\section*{Conventions for all problems}

SI units are used. A crystal contains two magnetic sublattices, A and B. Their magnetisations $M_A$ and $M_B$ are components along the applied field, and both are referred to the volume of the whole crystal. $H$ is the macroscopic field inside the sample, and the susceptibility is $\chi=(M_A+M_B)/H$ in the limit of small $H$. Each ion on sublattice $i$ feels an effective field $H_i$, the sum of $H$ and a molecular field:
\begin{equation}
H_A=H+\alpha\lambda M_A-\lambda M_B,\qquad
H_B=H-\lambda M_A+\beta\lambda M_B .
\label{fields}
\end{equation}
The dimensionless constant $\lambda$ is positive, so the A--B coupling favours antiparallel sublattices. The real numbers $\alpha$ and $\beta$ give the couplings within A and within B in units of $\lambda$.

\section*{Problem 1: Curie law of one sublattice (4 marks)}

Sublattice $i$ has $n_i$ ions per volume, each with spin $S_i$ and $g$-factor $g_i$. The state with quantum number $m=-S_i,\dots,S_i$ has energy $-\mu_0 g_i\mu_B mH_i$. Find $M_i$ to first order in $H_i$.

\subsection*{Solution}

Set $x=\mu_0 g_i\mu_BH_i/(k_BT)$. Boltzmann weights give
\begin{equation}
\langle m\rangle=\frac{\sum_m m\,e^{mx}}{\sum_m e^{mx}} .
\label{boltz}
\end{equation}
To first order in $x$ the numerator is $\sum_m m+x\sum_m m^2$. The first sum vanishes, because $m$ and $-m$ occur in pairs. The second is $\sum_m m^2=S_i(S_i+1)(2S_i+1)/3$. The denominator is $2S_i+1$ to the same order. Hence $\langle m\rangle=xS_i(S_i+1)/3$, and $M_i=n_ig_i\mu_B\langle m\rangle$ becomes
\begin{equation}
M_i=\frac{C_i}{T}H_i,\qquad
C_i=\frac{\mu_0n_ig_i^2\mu_B^2S_i(S_i+1)}{3k_B} .
\label{curie}
\end{equation}
With this convention the Curie constant $C_i$ is a temperature.

\section*{Problem 2: Two coupled sublattices (5 marks)}

Combine the Curie law with the effective fields and find $\chi(T)$.

\subsection*{Solution}

Inserting \eqref{fields} into \eqref{curie} and collecting the magnetisations on the left gives
\begin{equation}
\begin{aligned}
(T-\alpha\lambda C_A)M_A+\lambda C_AM_B&=C_AH,\\
\lambda C_BM_A+(T-\beta\lambda C_B)M_B&=C_BH .
\end{aligned}
\label{linear}
\end{equation}
The determinant of this system is
\begin{equation}
D(T)=(T-\alpha\lambda C_A)(T-\beta\lambda C_B)-\lambda^2C_AC_B .
\label{det}
\end{equation}
Where $D\neq0$, Cramer's rule yields
\begin{equation}
\begin{aligned}
M_A&=\frac{C_A(T-\beta\lambda C_B)-\lambda C_AC_B}{D}\,H,\\
M_B&=\frac{C_B(T-\alpha\lambda C_A)-\lambda C_AC_B}{D}\,H .
\end{aligned}
\label{cramer}
\end{equation}
With $C=C_A+C_B$, the sum of the two lines is
\begin{equation}
\chi=\frac{CT-\lambda C_AC_B(2+\alpha+\beta)}{D(T)} .
\label{chigen}
\end{equation}

\section*{Problem 3: The N\'eel hyperbola (7 marks)}

Show that
\begin{equation}
\frac1\chi=\frac TC+\frac1{\chi_0}-\frac{\sigma}{T-\theta'}
\label{neel}
\end{equation}
and find $\chi_0$, $\sigma$ and $\theta'$. Determine the sign of $\sigma$ and the curvature of $1/\chi$ above the larger root of $D$.

\subsection*{Solution}

The numerator of \eqref{chigen} equals $C(T-\theta')$ with
\begin{equation}
\theta'=\frac{\lambda C_AC_B(2+\alpha+\beta)}{C} .
\label{thetap}
\end{equation}
Write $s=\lambda(\alpha C_A+\beta C_B)$, so that $D=T^2-sT+\lambda^2C_AC_B(\alpha\beta-1)$. Polynomial division by $T-\theta'$ gives
\begin{equation}
D(T)=(T-\theta')(T+\theta'-s)+D(\theta') .
\label{division}
\end{equation}
Dividing by $C(T-\theta')$ produces \eqref{neel}, with $1/\chi_0=(\theta'-s)/C$ and $\sigma=-D(\theta')/C$. The first constant is
\begin{equation}
\frac1{\chi_0}=\frac{\lambda\left(2C_AC_B-\alpha C_A^2-\beta C_B^2\right)}{C^2} .
\label{chi0}
\end{equation}
For the second, the two factors in $D(\theta')$ are
\begin{equation}
\begin{aligned}
\theta'-\alpha\lambda C_A&=\frac{\lambda C_A}{C}\left[(2+\beta)C_B-\alpha C_A\right],\\
\theta'-\beta\lambda C_B&=\frac{\lambda C_B}{C}\left[(2+\alpha)C_A-\beta C_B\right].
\end{aligned}
\label{factors}
\end{equation}
After multiplication and subtraction of $\lambda^2C_AC_B$, the terms in $C_A^2$, $C_B^2$ and $C_AC_B$ combine into a negative square. Therefore
\begin{equation}
\sigma=\frac{\lambda^2C_AC_B}{C^3}\left[(1+\alpha)C_A-(1+\beta)C_B\right]^2\ge0 .
\label{sigma}
\end{equation}

The discriminant of $D$ is $\lambda^2[(\alpha C_A-\beta C_B)^2+4C_AC_B]$, which is positive, so $D$ has two real roots. Since $D(\theta')=-C\sigma\le0$, the temperature $\theta'$ lies between these roots or coincides with one of them. At every positive $T$ above the larger root, both $D$ and $T-\theta'$ are thus positive, and so is $\chi$. There
\begin{equation}
\frac{d^2}{dT^2}\frac1\chi=-\frac{2\sigma}{(T-\theta')^3}\le0 .
\label{curv}
\end{equation}
For $\sigma>0$ the curve of $1/\chi$ against $T$ is concave: it bends downwards on cooling. For $\sigma=0$ it is a straight line.

\section*{Problem 4: Coupling between A and B alone (8 marks)}

Set $\alpha=\beta=0$.

(a) Reduce $\chi$ and the constants of the hyperbola.

(b) Find the temperature below which a spontaneous magnetisation exists as a solution.

(c) Find the high-temperature asymptote and the slope of $1/\chi$ at the ordering temperature for $C_A\ne C_B$.

\subsection*{Solution}

(a) Equation \eqref{chigen} becomes
\begin{equation}
\chi=\frac{(C_A+C_B)T-2\lambda C_AC_B}{T^2-T_c^2},\qquad
T_c=\lambda\sqrt{C_AC_B} .
\label{chiab}
\end{equation}
The constants are
\begin{equation}
\theta'=\frac{2\lambda C_AC_B}{C},\qquad
\frac1{\chi_0}=\frac{\theta'}{C},\qquad
\sigma=\frac{T_c^2(C_A-C_B)^2}{C^3} .
\label{constab}
\end{equation}

(b) At $H=0$ the full response from \eqref{boltz} is needed. Write it as $M_i=F_i(H_i)$. Each $F_i$ is a Brillouin function with positive scale factors: it is odd, and for positive argument it is increasing, strictly concave and bounded. Its slope at the origin is $C_i/T$. With $H_A=-\lambda M_B$ and $H_B=-\lambda M_A$, elimination of $M_A$ gives
\begin{equation}
M_B=F_B\bigl(\lambda F_A(\lambda M_B)\bigr) .
\label{spont}
\end{equation}
For $M_B>0$ the right-hand side is again increasing, strictly concave and bounded, and it starts with slope $\lambda^2C_AC_B/T^2=(T_c/T)^2$. It meets the line of slope 1 at a positive $M_B$ if and only if this initial slope exceeds 1, that is, for $T<T_c$. The temperature $T_c$ in \eqref{chiab} is therefore the ordering temperature of the model. As $T$ approaches $T_c$ from below, the linear relation gives $M_A/M_B\to-\lambda C_A/T_c=-\sqrt{C_A/C_B}$. The sublattices are antiparallel and, for $C_A\ne C_B$, they do not cancel there: the order is ferrimagnetic.

(c) For $T\to\infty$ the last term of \eqref{neel} vanishes, and $1/\chi$ approaches the line $(T-\theta_a)/C$ with
\begin{equation}
\theta_a=-\frac{2\lambda C_AC_B}{C_A+C_B}=-\theta' .
\label{asym}
\end{equation}
At $T_c$ the numerator of \eqref{chiab} is $T_c(C-2\sqrt{C_AC_B})=T_c(\sqrt{C_A}-\sqrt{C_B})^2$. The derivative of $T^2-T_c^2$ is $2T_c$, so
\begin{equation}
\left.\frac{d}{dT}\frac1\chi\right|_{T_c}=\frac{2}{\left(\sqrt{C_A}-\sqrt{C_B}\right)^2} .
\label{slope}
\end{equation}
For $C_A=C_B$ a factor $T-T_c$ cancels in \eqref{chiab}. Then $\chi=C/(T+T_c)$, which stays finite at $T_c$.

\section*{Problem 5: Minimum of $\chi T$ and the tangent test (7 marks)}

Keep $\alpha=\beta=0$ and let $C_B>C_A$.

(a) In which part of the range $T>T_c$ does sublattice A point against the applied field?

(b) Show that $\chi T$ has a minimum, and find its position and value.

(c) A tangent to the curve $1/\chi$ at temperature $T$ cuts the temperature axis at $\theta_t$. Find the sign of $\theta_t$.

\subsection*{Solution}

(a) Equation \eqref{cramer} reduces to
\begin{equation}
\frac{M_A}{H}=\frac{C_A(T-\lambda C_B)}{T^2-T_c^2},\qquad
\frac{M_B}{H}=\frac{C_B(T-\lambda C_A)}{T^2-T_c^2} .
\label{sub}
\end{equation}
Because $C_B>C_A$, the order of temperatures is $\lambda C_A<T_c<\lambda C_B$. Define
\begin{equation}
T_r=\lambda C_B=T_c\sqrt{C_B/C_A} .
\label{tr}
\end{equation}
For $T_c<T<T_r$ sublattice A is magnetised against the field, while B is magnetised along it. At $T_r$ the response of A is zero.

(b) Subtracting $C_B$ from $\chi T$ and using $T_c^2=\lambda^2C_AC_B$ leaves a perfect square:
\begin{equation}
\chi T-C_B=\frac{C_A(T-\lambda C_B)^2}{T^2-T_c^2} .
\label{square}
\end{equation}
The right-hand side is positive above $T_c$ except at $T_r$, where it vanishes. The minimum is therefore at $T=T_r$ and has the value $C_B$. The derivative is
\begin{equation}
\frac{d(\chi T)}{dT}=\frac{2\lambda C_AC_B(T-\lambda C_A)(T-\lambda C_B)}{(T^2-T_c^2)^2} ,
\label{dchit}
\end{equation}
so $\chi T$ falls between $T_c$ and $T_r$ and rises above $T_r$.

(c) Let $f=1/\chi$. The tangent gives $\theta_t=T-f/f'$, where $f'=1/C+\sigma/(T-\theta')^2>0$. Since $\chi T=T/f$,
\begin{equation}
\frac{d(\chi T)}{dT}=\frac{f-Tf'}{f^2}=-\frac{f'}{f^2}\,\theta_t .
\label{tangent}
\end{equation}
Hence $\theta_t$ is positive for $T_c<T<T_r$, zero at $T_r$ and negative above $T_r$. A positive intercept of a local tangent does not establish a ferromagnetic coupling, because the coupling here is purely antiferromagnetic.

\section*{Problem 6: Curie constants of a lithium ferrite model (4 marks)}

Lithium ferrite, Li$_{0.5}$Fe$_{2.5}$O$_4$, is modelled with ions Li$^+$, Fe$^{3+}$ and O$^{2-}$. The assumed site distribution per formula unit is one Fe$^{3+}$ on A, and $3/2$ Fe$^{3+}$ together with $1/2$ Li$^+$ on B. Each Fe$^{3+}$ has an assumed spin $S=2.5$ and an assumed $g=2$. The assumed density of formula units is $n=14\ \mathrm{nm^{-3}}$. Check the charge balance and compute $C_A$, $C_B$ and $C$.

\subsection*{Solution}

The positive charge per formula unit is $1/2+3\times5/2=8$ elementary charges, which balances four O$^{2-}$. Li$^+$ and O$^{2-}$ have closed shells and carry no spin moment in this model. The magnetic densities are then $n_A=n$ and $n_B=3n/2$, and \eqref{curie} gives
\begin{equation}
C_A=1.28\ \mathrm K,\qquad
C_B=\tfrac32C_A=1.92\ \mathrm K,\qquad
C=3.20\ \mathrm K .
\label{cnum}
\end{equation}
The two sublattices carry equal ions in unequal numbers. Hence $C_A\ne C_B$, and by \eqref{constab} $\sigma>0$ when $\alpha=\beta=0$.

\section*{Problem 7: The hyperbola of the lithium ferrite model (10 marks)}

Add to the model of Problem 6 the assumptions $\alpha=\beta=0$ and $T_c=900$ K.

(a) Find $\lambda$ and all constants of the N\'eel hyperbola.

(b) Tabulate $1/\chi$, its asymptote and $\chi T$ at 950, 1000, 1200 and 1500 K.

(c) Find the slope of $1/\chi$ at $T_c$, and the temperature at which $\chi T$ is smallest.

(d) A Curie--Weiss line is drawn as the tangent at 1000 K. Which Curie constant and which intercept does it give?

\subsection*{Solution}

(a) From \eqref{chiab}, $\lambda=T_c/\sqrt{C_AC_B}=575$. With $C_B/C_A=3/2$, equation \eqref{constab} simplifies to
\begin{equation}
\theta'=\frac{2\sqrt6}{5}\,T_c,\qquad
\frac1{\chi_0}=\frac{\theta'}{C},\qquad
\sigma=\frac{T_c^2}{25\,C} .
\label{ratio}
\end{equation}
The values are $\theta'=882$ K, $1/\chi_0=276$ and $\sigma=10.1$ kK. The asymptotic temperature is $\theta_a=-882$ K. The N\'eel hyperbola of the model is
\begin{equation}
\frac1\chi=\frac{T}{3.20\ \mathrm K}+276
-\frac{10.1\ \mathrm{kK}}{T-882\ \mathrm K},
\qquad T>900\ \mathrm K .
\label{final}
\end{equation}

(b) The entries follow from \eqref{neel} with unrounded constants.

\begin{center}
\begin{tabular}{cccc}
$T$ (K) & $1/\chi$ & $(T-\theta_a)/C$ & $\chi T$ (K)\\
\hline
950 & 424 & 573 & 2.24\\
1000 & 503 & 589 & 1.99\\
1200 & 619 & 651 & 1.94\\
1500 & 729 & 745 & 2.06
\end{tabular}
\end{center}

The curve lies below its asymptote by $\sigma/(T-\theta')$, a distance that shrinks as $T$ rises.

(c) Equation \eqref{slope} gives a slope of $31.0\ \mathrm{K^{-1}}$ at $T_c$, against $1/C=0.313\ \mathrm{K^{-1}}$ for the asymptote. Equation \eqref{tr} puts the minimum of $\chi T$ at $T_r=\sqrt{3/2}\,T_c=1100$ K, where $\chi T=C_B=1.92$ K. For $T_c<T<T_r$ the Fe$^{3+}$ moments on A have a mean component against the field. At 1000 K, equation \eqref{sub} gives $M_A/M_B=-0.257$.

(d) The slope of the tangent is $f'=1/C+\sigma/(T-\theta')^2$. Its reciprocal is the apparent Curie constant, $1/f'=0.963$ K, which is smaller than $C=3.20$ K. The intercept is
\begin{equation}
\theta_t=T-\frac{f}{f'}=516\ \mathrm K .
\label{intercept}
\end{equation}
It is positive, as Problem 5 requires for a temperature between $T_c$ and $T_r$, whereas the asymptote of the same curve has the negative intercept $\theta_a=-882$ K. In this model the Curie constant and the sign of the coupling follow from the asymptote, and the tangent at 1000 K gives neither.

Drawing the Curie–Weiss line of part (d) as a tangent replaces the hyperbola \eqref{final} by its local slope at 1000 K. The figure shows $1/\chi$ above $T_c$ with this tangent and the high-temperature asymptote, for $\alpha=\beta=0$, $T_c=900$ K, $C_A=1.28$ K and $C_B=1.92$ K. The tangent is steeper than the asymptote, while the curve bends downwards on cooling and approaches the asymptote from below on heating.

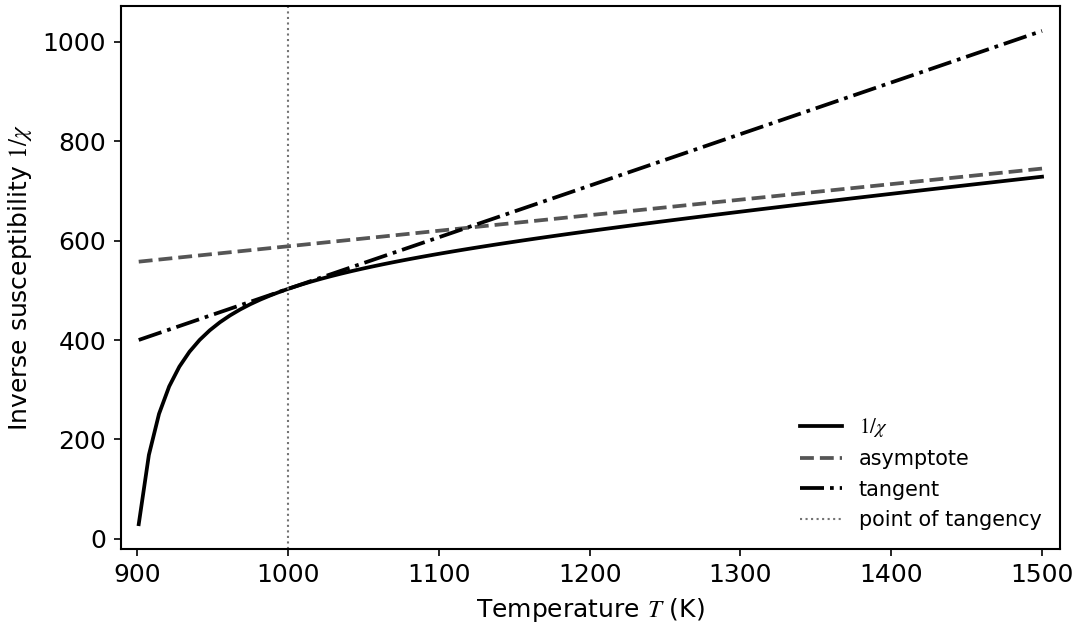

